# The three-centre four-electron bond with electronegative ends

## Statement

In the Rundle–Pimentel bond, four electrons occupy three orbitals of a linear, centrosymmetric unit X–A–X, one orbital on each atom. In the Hückel description the central orbital has the energy $\alpha$, each end orbital has the energy $\alpha+h\beta$, and the centre is coupled to each end by the resonance integral $\beta<0$. Orbital energies are written $\varepsilon=\alpha+x\beta$, so that a larger $x$ means a lower energy. The ends are called electronegative when $h>0$, that is, when their level lies below the central one. The atoms are numbered 1, 2, 3 along the axis, and

$$R=\sqrt{h^2+8}.$$

The following results hold under premises P1–P5 below, for every real $h$ unless a range is given.

**Levels.** There is one bonding, one nonbonding and one antibonding orbital, with

$$x_+=\frac h2+\sqrt{\frac{h^2}{4}+2},\qquad x_0=h,\qquad x_-=\frac h2-\sqrt{\frac{h^2}{4}+2}. \tag{1}$$

The first two are doubly occupied in the ground state.

**Populations and charges.** The populations of the central orbital and of each end orbital are

$$q_2=1-\frac hR,\qquad q_1=q_3=\frac32+\frac{h}{2R}. \tag{2}$$

The atomic charges, in units of the elementary charge, are

$$Q_2=Q=\frac hR,\qquad Q_1=Q_3=-\frac{1+Q}{2}. \tag{3}$$

**Bond order.** The Coulson bond order of each A–X link is

$$p=\frac{2}{\sqrt{h^2+8}},\qquad\text{so that}\qquad Q^2+2p^2=1. \tag{4}$$

For an ion $\mathrm{X_3^-}$ with three equal atomic levels ($h=0$), the charges are $-\tfrac12,\,0,\,-\tfrac12$ and the bond order is $1/\sqrt2$, or 0.707.

**Energy.** At equal $h$ and $\beta$, the three-centre state lies below a two-centre bond A–X plus a lone pair on $\mathrm{X^-}$ by

$$D=|\beta|\left(\sqrt{h^2+8}-\sqrt{h^2+4}\right)>0. \tag{5}$$

**Site preference.** For $h>0$, and with the same $\beta$ between all neighbours, the arrangement X–A–X has a lower energy than X–X–A.

**Valence-bond content.** The two covalent structures, X–A $\mathrm{X^-}$ and its mirror image, together have the weight $p^2$. The ionic structure $\mathrm{X^-\,A^+\,X^-}$ has the weight $(1+Q)^2/4$, which exceeds $p^2$ when $h>1$.

## Premises and definitions

**P1. Geometry.** The nuclei are fixed on the $z$ axis, with A at the origin and the two like atoms X at equal distances on either side. The one-electron Hamiltonian $\hat H$ commutes with the inversion $\hat\imath$ through the origin.

**P2. Basis.** Each atom $\mu$ contributes one real orbital $\chi_\mu$ of $\sigma$ symmetry, and the three orbitals are taken as orthonormal. The central orbital has a definite parity, $\hat\imath\chi_2=\eta\chi_2$, with $\eta=+1$ for an $s$ orbital and $\eta=-1$ for a $p_z$ orbital. Inversion carries each end orbital into the other, up to a sign.

**P3. Matrix elements.** The diagonal elements are $H_{22}=\alpha$ and $H_{11}=H_{33}=\alpha+h\beta$. Neighbouring orbitals are coupled by an element of magnitude $|\beta|\neq0$, and $H_{13}=0$. The parameters are constants that do not depend on the populations.

**P4. Electrons.** The Hamiltonian of the four electrons is the sum of their one-electron operators. The ground state is therefore the Slater determinant that fills the lowest orbitals in accordance with the Pauli principle, and its energy is the sum of the occupied orbital energies.

**P5. Charges.** All other electrons are assigned to the atoms in such a way that an atom is neutral when its orbital $\chi_\mu$ holds one electron. With four electrons in the three orbitals, the unit then has the total charge $-1$.

For molecular orbitals $\psi_j=\sum_\mu c_{\mu j}\chi_\mu$ with occupation numbers $n_j$, the charge and bond-order matrix is defined by

$$P_{\mu\nu}=\sum_j n_j\,c_{\mu j}\,c_{\nu j}. \tag{6}$$

The population of orbital $\mu$ is $q_\mu=P_{\mu\mu}$, and the Coulson bond order between two atoms is the off-diagonal element $P_{\mu\nu}$. By P5 the charge of an atom is $Q_\mu=1-q_\mu$.

## Proof

### Step 1. Phases and the Hückel matrix

The sign of each basis orbital is free. Choose the sign of $\chi_1$ so that $H_{12}=\beta<0$, and fix that of $\chi_3$ by $\chi_3=\eta\,\hat\imath\chi_1$. The inversion is Hermitian and commutes with $\hat H$, so

$$H_{23}=\eta\,\langle\chi_2|\hat H\,\hat\imath|\chi_1\rangle=\eta\,\langle\hat\imath\chi_2|\hat H|\chi_1\rangle=\eta^2H_{21}=\beta .$$

Both couplings thus equal $\beta$, whether the central orbital is of $s$ or of $p$ type. The signs of the bond orders refer to this choice of phases.

Because the basis is orthonormal, the orbitals and their energies are the eigenvectors and eigenvalues of the matrix of $\hat H$. By P3 this matrix is $\alpha\mathbf 1+\beta\mathbf M$, where $\mathbf 1$ is the unit matrix. With $\varepsilon=\alpha+x\beta$ the eigenvalue problem becomes

$$\mathbf M\mathbf c=x\,\mathbf c,\qquad \mathbf M=\begin{pmatrix}h&1&0\\1&0&1\\0&1&h\end{pmatrix}. \tag{7}$$

The coefficients, and with them the populations and bond orders, are therefore functions of the single parameter $h$.

### Step 2. Reduction by symmetry

Form the normalised sum and difference of the end orbitals,

$$\phi_s=\frac{\chi_1+\chi_3}{\sqrt2},\qquad \phi_a=\frac{\chi_1-\chi_3}{\sqrt2}.$$

The phase convention gives $\hat\imath\chi_1=\eta\chi_3$ and $\hat\imath\chi_3=\eta\chi_1$. Hence $\phi_s$ has the parity $\eta$ of the central orbital, and $\phi_a$ has the opposite parity. The couplings to the centre are

$$\langle\phi_s|\hat H|\chi_2\rangle=\frac{\beta+\beta}{\sqrt2}=\sqrt2\,\beta,\qquad \langle\phi_a|\hat H|\chi_2\rangle=\frac{\beta-\beta}{\sqrt2}=0 .$$

Since $H_{13}=0$, both combinations have the diagonal element $\alpha+h\beta$. The element between them is $(H_{11}-H_{33})/2=0$. In the basis $(\phi_s,\chi_2,\phi_a)$ the matrix $\mathbf M$ therefore becomes

$$\begin{pmatrix}h&\sqrt2&0\\\sqrt2&0&0\\0&0&h\end{pmatrix}. \tag{8}$$

The combination $\phi_a$ is an eigenfunction as it stands: $\psi_0=\phi_a$, with $x_0=h$. It has no coefficient on the centre and keeps the energy of an uncoupled end orbital, which is the meaning of nonbonding here.

The other two orbitals are mixtures of $\phi_s$ and $\chi_2$. With a central $s$ orbital they are $\sigma_g$ and the nonbonding orbital is $\sigma_u$. With a central $p_z$ orbital they are $\sigma_u$ and the nonbonding orbital is $\sigma_g$.

### Step 3. The two-level problem

The remaining block of (8) is the case $k=\sqrt2$ of

$$\mathbf B_k=\begin{pmatrix}h&k\\k&0\end{pmatrix},\qquad k>0,$$

and the case $k=1$ describes the two-centre bond of Step 7. The secular equation is

$$\det(x\mathbf 1-\mathbf B_k)=x^2-hx-k^2=0 .$$

With $R_k=\sqrt{h^2+4k^2}$ its roots satisfy

$$x_\pm=\frac{h\pm R_k}{2},\qquad x_++x_-=h,\qquad x_+-x_-=R_k,\qquad x_+x_-=-k^2. \tag{9}$$

For $k=\sqrt2$ we have $R_k=R$, and (9) together with $x_0=h$ gives the three levels (1).

The product of the roots is negative, so $x_+>0>x_-$. Write the normalised eigenvector belonging to $x_+$ as $(\cos\theta,\sin\theta)$. The second row of the eigenvalue equation reads $k\cos\theta=x_+\sin\theta$. Thus $\tan\theta=k/x_+$ is positive, and $\theta$ can be taken between $0$ and $\pi/2$. By (9),

$$x_+^2+k^2=x_+^2-x_+x_-=x_+R_k .$$

It follows that $\cos^2\theta=x_+^2/(x_+^2+k^2)=x_+/R_k$. The square of the sine is the complement of this, and the product of sine and cosine is $\tan\theta\cos^2\theta$:

$$\cos^2\theta=\frac12\left(1+\frac h{R_k}\right),\qquad \sin^2\theta=\frac12\left(1-\frac h{R_k}\right),\qquad \sin\theta\cos\theta=\frac k{R_k}. \tag{10}$$

The matrix is symmetric and its roots are distinct, so the eigenvector belonging to $x_-$ is the orthogonal vector $(-\sin\theta,\cos\theta)$.

### Step 4. Order of the levels and the ground state

Since $R_k>|h|$, the roots obey

$$x_+>\frac{h+|h|}{2}=\max(h,0),\qquad x_-<\frac{h-|h|}{2}=\min(h,0). \tag{11}$$

Hence $x_+>x_0>x_-$ for every real $h$. With $\beta<0$, the orbital $\psi_+$ lies below both atomic levels and is bonding, while $\psi_-$ lies above both and is antibonding. In order of increasing energy, and with $k=\sqrt2$ in (10), the orbitals are

$$\begin{aligned}\psi_+&=\frac{\cos\theta}{\sqrt2}\,(\chi_1+\chi_3)+\sin\theta\,\chi_2,\\ \psi_0&=\frac1{\sqrt2}\,(\chi_1-\chi_3),\\ \psi_-&=-\frac{\sin\theta}{\sqrt2}\,(\chi_1+\chi_3)+\cos\theta\,\chi_2 .\end{aligned} \tag{12}$$

By P4 the ground state is the closed shell $\psi_+^2\psi_0^2$. The gap between the highest occupied and the empty orbital is

$$\varepsilon_--\varepsilon_0=\beta\,(x_--h)=|\beta|\,x_+ . \tag{13}$$

This gap is positive, so the ground state is nondegenerate.

### Step 5. Populations, charges and bond order

Insert the coefficients (12) into (6), with $n_+=n_0=2$ and $n_-=0$. The nonbonding orbital has no central coefficient, so the central population comes from the bonding pair:

$$q_2=2\sin^2\theta=1-\frac hR .$$

Each end receives $\cos^2\theta$ electrons from the bonding pair and one electron from the nonbonding pair:

$$q_1=q_3=2\cdot\frac{\cos^2\theta}{2}+2\cdot\frac12=\frac32+\frac{h}{2R}.$$

These are the populations (2), and they add up to four. Subtracting each from one gives the charges (3), which add up to $-1$.

In the bond order between an end and the centre, the term from $\psi_0$ again vanishes. The last relation of (10) then gives

$$p=P_{12}=P_{23}=2\cdot\frac{\cos\theta}{\sqrt2}\cdot\sin\theta=\sqrt2\cdot\frac{\sqrt2}{R}=\frac2R .$$

One bonding pair thus supplies the bond order of both links. Finally,

$$Q^2+2p^2=\frac{h^2}{R^2}+\frac{8}{R^2}=1,$$

which completes the proof of (4).

### Step 6. Dependence on the electronegativity of the ends

At $h=0$ we have $R=2\sqrt2$ and $\theta=\pi/4$, and the levels are $x=\sqrt2,\,0,\,-\sqrt2$. The bonding pair places one electron on the centre and half an electron on each end, and the nonbonding pair adds one electron to each end. The populations are $\tfrac32,\,1,\,\tfrac32$, the charges are $-\tfrac12,\,0,\,-\tfrac12$, and $p=1/\sqrt2$. The ends therefore carry the negative charge even when the three atomic levels are equal.

Differentiation of (3) and (4), with $dR/dh=h/R$, gives

$$\frac{dQ}{dh}=\frac{8}{R^3},\qquad \frac{dp}{dh}=-\frac{2h}{R^3}. \tag{14}$$

As $h$ grows from zero, the centre becomes steadily more positive and the bond order falls from its maximum $1/\sqrt2$. For $h\ge0$ the central atom binds two neighbours with a single orbital that holds at most one electron.

For $h\to\infty$, expansion of $h/R=(1+8/h^2)^{-1/2}$ gives the leading terms $q_2\simeq4/h^2$ and $p\simeq2/h$. Both tend to zero, and the charges approach $-1,\,+1,\,-1$.

The plot below shows the charges (3) and the bond order (4) as functions of $h$, their only parameter, with a vertical line at the value $h$ = 1.25 used later in the model of FHF⁻. The central charge rises linearly at first, while the bond order starts with zero slope, so weakly electronegative ends draw charge from the centre at little cost in bond order. At larger $h$ the charges level off towards those of $\mathrm{X^-\,A^+\,X^-}$, and the bond order decays slowly.

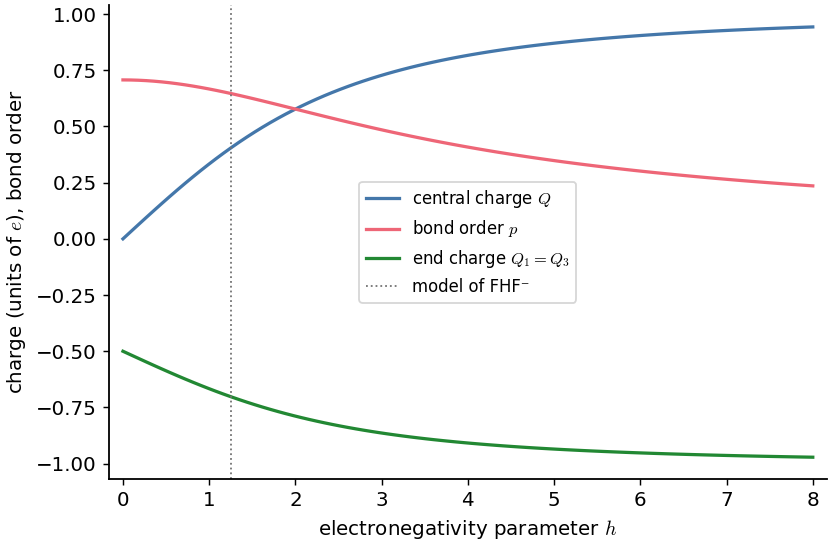

### Step 7. Energy relative to a two-centre bond and a lone pair

By P4 and (1), the ground-state energy is

$$E=4\alpha+2\beta\,(x_++x_0)=4\alpha+\beta\,(3h+R). \tag{15}$$

Its derivative is $\partial E/\partial h=\beta(3+h/R)=\beta(q_1+q_3)$. This is the Hellmann–Feynman theorem for a shift of both end levels, and it gives the end populations of (2) by a second route.

Define the reference system by setting $H_{23}=0$ and keeping all other matrix elements. The orbital $\chi_3$ is then an eigenfunction with $x=h$, and the pair $(\chi_1,\chi_2)$ is described by $\mathbf B_1$. Write $r=\sqrt{h^2+4}$ for the value of $R_k$ at $k=1$.

The inequalities (11) hold for this $k$ too. The four electrons therefore fill the two-centre bonding orbital, with $x=(h+r)/2$, and the lone-pair orbital $\chi_3$. The energy is

$$E_{\mathrm{ref}}=4\alpha+\beta\,(h+r)+2h\beta=4\alpha+\beta\,(3h+r).$$

Subtraction of (15) gives

$$D=E_{\mathrm{ref}}-E=|\beta|\,(R-r)=\frac{4|\beta|}{R+r},$$

where the last form uses $R^2-r^2=4$. This proves (5). For $h\ge0$ both $R$ and $r$ increase with $h$, so $D$ decreases from its value $2(\sqrt2-1)|\beta|$ at $h=0$.

From (10) with $k=1$, the two-centre bond has the bond order $2\sin\theta\cos\theta$ and the central charge $1-2\sin^2\theta$, that is,

$$p_{\mathrm{ref}}=\frac2r,\qquad Q_{\mathrm{ref}}=\frac hr. \tag{16}$$

Its end atom has the charge $-Q_{\mathrm{ref}}$, and the uncoupled atom has the charge $-1$. The ratio $p/p_{\mathrm{ref}}=r/R$ has the square $1-4/R^2$, which is at least $\tfrac12$ and less than $1$. Each link of the three-centre bond thus has a lower bond order than the two-centre bond, while the sum $2p$ over both links is higher.

### Step 8. The electronegative atoms prefer the ends

Rearrange the atoms in the order X–X–A. The inversion symmetry is given up, but each atom keeps its level, the basis stays orthonormal, and both pairs of neighbours are coupled by $\beta$. The matrix in (7) is replaced by

$$\mathbf M'=\begin{pmatrix}h&1&0\\1&h&1\\0&1&0\end{pmatrix},\qquad \det(x\mathbf 1-\mathbf M')=x(x-h)^2-2x+h. \tag{17}$$

Let $x'_-$ be its smallest eigenvalue. Both $\mathbf M$ and $\mathbf M'$ have the trace $2h$, and in each case the two occupied values of $x$ add up to the trace minus the smallest eigenvalue. Hence

$$E'-E=2\beta\,(2h-x'_-)-2\beta\,(2h-x_-)=2|\beta|\,(x'_--x_-). \tag{18}$$

To find the sign of this difference, use $h-x_-=x_+$ to write

$$\mathbf M'-x_-\mathbf 1=\begin{pmatrix}x_+&1&0\\1&x_+&1\\0&1&-x_-\end{pmatrix}.$$

With $x_+x_-=-2$, the three leading principal minors are

$$x_+,\qquad x_+^2-1,\qquad x_+(-x_+x_--1)+x_-=x_++x_-=h .$$

For $h>0$, equation (1) gives $x_+>\sqrt2$, so all three are positive. By Sylvester's criterion, a real symmetric matrix with positive leading principal minors is positive definite. Every eigenvalue of $\mathbf M'$ therefore exceeds $x_-$, and (18) gives $E'>E$. The arrangement with both electronegative atoms at the ends is the lower one.

### Step 9. Weights of the valence-bond structures

The ground state contains two electrons of each spin, one in $\psi_+$ and one in $\psi_0$. For either spin, expand their determinant in determinants of the atomic orbitals:

$$|\psi_+\psi_0|=m_1\,|\chi_2\chi_3|+m_2\,|\chi_3\chi_1|+m_3\,|\chi_1\chi_2| .$$

The coefficient $m_\mu$ is the amplitude for orbital $\mu$ to lack an electron of that spin, or to hold a hole. Each coefficient is a $2\times2$ minor of the coefficients in (12):

$$m_1=m_3=-\frac{\sin\theta}{\sqrt2},\qquad m_2=\frac{\cos\theta}{2}+\frac{\cos\theta}{2}=\cos\theta .$$

By (10), their squares are $m_1^2=m_3^2=(1-Q)/4$ and $m_2^2=(1+Q)/2$.

The four-electron state is then a sum of nine determinants. The one with the spin-up hole on atom $\mu$ and the spin-down hole on atom $\nu$ has the coefficient $m_\mu m_\nu$. These determinants are orthonormal by P2. Define a structure by the occupations of the three atomic orbitals, and its weight as the sum of $m_\mu^2m_\nu^2$ over the determinants with those occupations.

| Structure | Occupations | Sum of squares | Weight |
|---|---|---|---|
| Ionic, $\mathrm{X^-\,A^+\,X^-}$ | (2, 0, 2) | $m_2^4$ | $(1+Q)^2/4$ |
| Covalent, X–A $\mathrm{X^-}$ and mirror image | (1, 1, 2), (2, 1, 1) | $2m_2^2(m_1^2+m_3^2)$ | $(1-Q^2)/2$ |
| End-to-end pair, $\mathrm{X^\bullet\,A^-\,X^\bullet}$ | (1, 2, 1) | $2m_1^2m_3^2$ | $(1-Q)^2/8$ |
| $\mathrm{X^+\,A^-\,X^-}$ and mirror image | (0, 2, 2), (2, 2, 0) | $m_1^4+m_3^4$ | $(1-Q)^2/8$ |

The weights add up to $(m_1^2+m_2^2+m_3^2)^2=1$. By (4), the covalent weight $(1-Q^2)/2$ equals $p^2$.

Division by the positive factor $(1+Q)/4$ shows that the ionic weight exceeds the covalent weight when $1+Q>2(1-Q)$, or $Q>\tfrac13$. By (14) the charge $Q$ increases with $h$, and it equals $\tfrac13$ at $h=1$. The condition is therefore $h>1$, as stated.

## Numerical illustration: a model of FHF⁻ in KHF₂

Model the anion of $\mathrm{KHF_2}$ as a linear, centrosymmetric unit F–H–F. The central orbital is the hydrogen $1s$ orbital, so $\eta=+1$, and the end orbitals are the fluorine $2p$ orbitals along the axis. The other six valence electrons of each fluorine atom are kept as lone pairs outside the basis. Each atom supplies one electron to the basis and the negative charge supplies the fourth, as P4 and P5 require. The potential of the surrounding ions is taken to be equal at the two fluorine sites and is included in the atomic levels.

Assume that the fluorine level lies 5 eV below the hydrogen level, and assume a coupling $|\beta|$ of 4 eV. Both are parameters of the model, and the numbers that follow are the model's. Their ratio gives $h$ = 1.25, so that $R$ = 3.092. Equations (1), (10) and (12) yield the following orbitals.

| Orbital | Electrons | $x$ | $\varepsilon-\alpha$ (eV) | Coefficient on F, H, F |
|---|---|---|---|---|
| $\psi_-$ ($\sigma_g^*$) | 0 | -0.921 | 3.68 | -0.386, 0.838, -0.386 |
| $\psi_0$ ($\sigma_u$) | 2 | 1.250 | -5.00 | 0.707, 0, -0.707 |
| $\psi_+$ ($\sigma_g$) | 2 | 2.171 | -8.68 | 0.593, 0.546, 0.593 |

The configuration is $\sigma_g^2\sigma_u^2$, and the gap (13) is 8.68 eV. By (2), the hydrogen orbital holds 0.596 electrons and each fluorine orbital holds 1.702. The charges and bond orders follow from (3) and (4), and those of the reference system from (16).

| Quantity | FHF⁻ | HF and F⁻ at the same $h$ and $\beta$ |
|---|---|---|
| Charge on F (atom 1) | -0.702 | -0.530 |
| Charge on H (atom 2) | 0.404 | 0.530 |
| Charge on F (atom 3) | -0.702 | −1 |
| Bond order 1–2 | 0.647 | 0.848 |
| Bond order 2–3 | 0.647 | 0 |

By (5), the symmetric ion lies 2.94 eV below this reference. For the order F–F–H with the same $\beta$ on both links, the smallest root of the cubic in (17) is -0.697, and (18) places that arrangement 1.79 eV above F–H–F.

The ionic structure $\mathrm{F^-\,H^+\,F^-}$ has the weight 0.493, the two covalent structures together have 0.418, and the structures containing $\mathrm{H^-}$ together have 0.089. Since $h>1$, the ionic weight is the largest of the three. Relative to the case of equal atomic levels, the electronegative ends have drawn 0.404 electrons from the centre and lowered the order of each bond from 0.707 to 0.647.